Second-layer nuclei before coalescence: what moves the count?

Question. I grow Si on Si(001), treated as an isotropic model surface, at 700 K and F = 0.01 monolayers per second. There is no edge barrier. How does W, the expected number of second-layer nuclei per island up to nominal coalescence, respond to each of these changes?

(a) The flux is doubled throughout.
(b) The temperature is 650 K throughout.
(c) The flux is doubled only after the island density has frozen.
(d) The flux is doubled only until the island density has frozen.
(e) The temperature drops to 650 K only after the island density has frozen.

Conventions and premises. I measure length in site spacings, so the island density N is per site, and F and the diffusion coefficient D are both per second. Coverage θ is in monolayers. Two adatoms form a stable nucleus, at the mean-field rate sDn² per site, where n is the local adatom density. An island captures adatoms at the rate sDn, with the same constant s. First-layer nucleation stops at coverage θ*, and N stays fixed from then on. For the second layer I use equal circular islands that share all the deposit from θ = 0, and I call θ = 1 nominal coalescence. The adatom profile on top is stationary at each island radius R, and I keep the profile of an island that has no second-layer nucleus yet.

The result I start from

With no edge barrier, n = 0 at the island edge. Solving D∇²n + F = 0 on the disc gives

n(r) = F(R² − r²)/(4D).

Integrating sDn² over the disc gives the nucleation rate on one island:

ω = πsF²R⁶/(48D).

Each island holds the deposit of an area 1/N, so πR² = θ/N. With dt = dθ/F,

dW/dθ = sFθ³/(48π²DN³), and up to θ = 1: W = sF/(192π²DN³).

N is not free. While it forms, I treat the islands as points and balance deposition against capture by islands, which gives n = F/(sDN) on the terrace. Then dN/dθ = F/(sDN²), and starting from N = 0,

N³ = 3θ*F/(sD), so W = s²/(576π²θ*).

F and D have cancelled. At fixed s and θ*, W depends on neither flux nor temperature.

Reasoning first

(a) More flux makes more islands, hence smaller ones at a given coverage. The count carries F/N³, and N³ grows in proportion to F. I predict no change.

(b) Cooling lowers D and raises N³ in proportion to 1/D. The product DN³ stays put. Again no change.

(c) Now N cannot answer. On top of each island n doubles, so the pair rate goes up fourfold, but the layer fills in half the time. I predict an increase, close to a doubling if little of the count is collected before θ*.

(d) The early flux doubles N³, and the islands then grow at the old flux. Since R⁶ varies as 1/N³ at a given coverage, the later count is halved. I predict a decrease.

(e) With N fixed, n on the islands varies as 1/D and the pair rate Dn² also as 1/D. Cooling lowers D, so the count rises.

Then the calculation

Let F₁ and D₁ hold up to θ*, and F₂ and D₂ afterwards. Define g = (F₂/D₂)/(F₁/D₁). N is set by the first stage. Integrating dW/dθ over both stages gives

W = [s²/(576π²θ*)] · [θ*⁴ + g(1 − θ*⁴)].

One formula covers all five cases, and g alone separates them.

I take assumed values s = 3 and θ* = 0.1, and D = ν exp(−E/kT) with assumed ν = 10¹³ per second and E = 0.7 eV. The numbers below therefore belong to the model.

Reference: N = 2.22 × 10⁻⁴ per site and W = 0.0158, fewer than one second-layer nucleus per ten islands.

(a) g = 1, W = 0.0158: unchanged. N is multiplied by 1.26, and so is the number of second-layer nuclei per site, NW.

(b) g = 1, W = 0.0158: unchanged, with N raised to 2.99 × 10⁻⁴ per site.

(c) g = 2, W = 0.0317: up by a factor 1.9999.

(d) g = 1/2, W = 0.00792: down to 0.50005 of the reference.

(e) g = D(700 K)/D(650 K) = 2.44, W = 0.0387: up by a factor 2.44.

The share of the reference count collected before θ* is θ*⁴ = 1.00 × 10⁻⁴, which is why (c) and (d) come so close to a doubling and a halving. A change made throughout cancels through N. The same change made after freezing acts on W almost in proportion to F/D.

The two-stage formula for W, with g set by when the flux changes, is plotted here for cases (a), (c) and (d) with any factor on the flux in place of the doubling, at 700 K, s = 3 and θ* = 0.1. A change throughout leaves W level, while a change only after freezing moves W almost in proportion to the factor, and one only until freezing moves it almost in inverse proportion. The three lines meet at the reference, where the factor is 1.

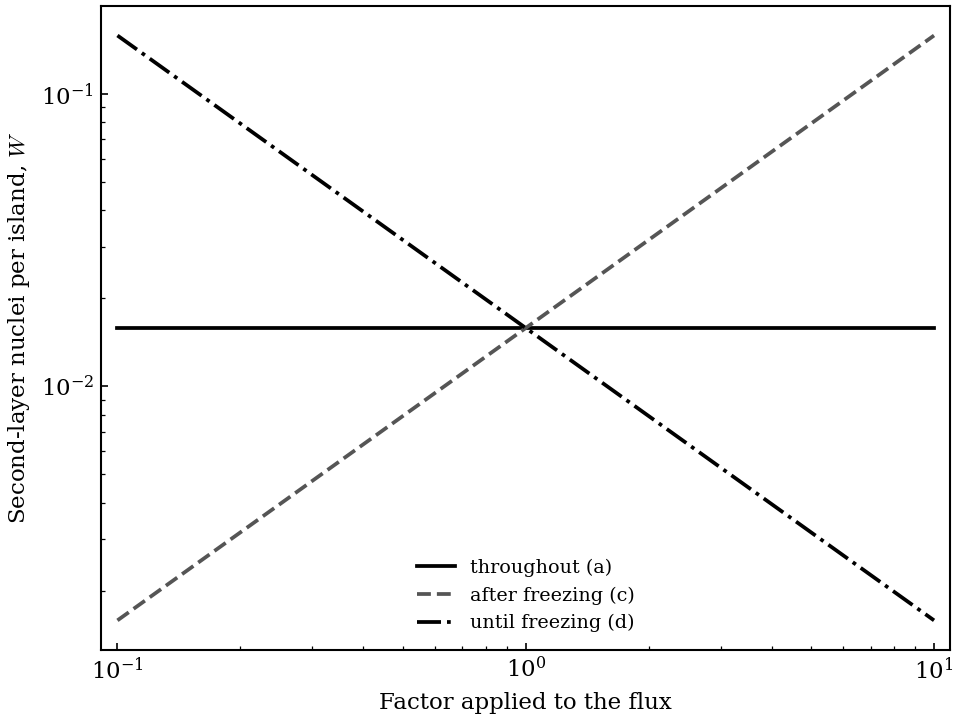

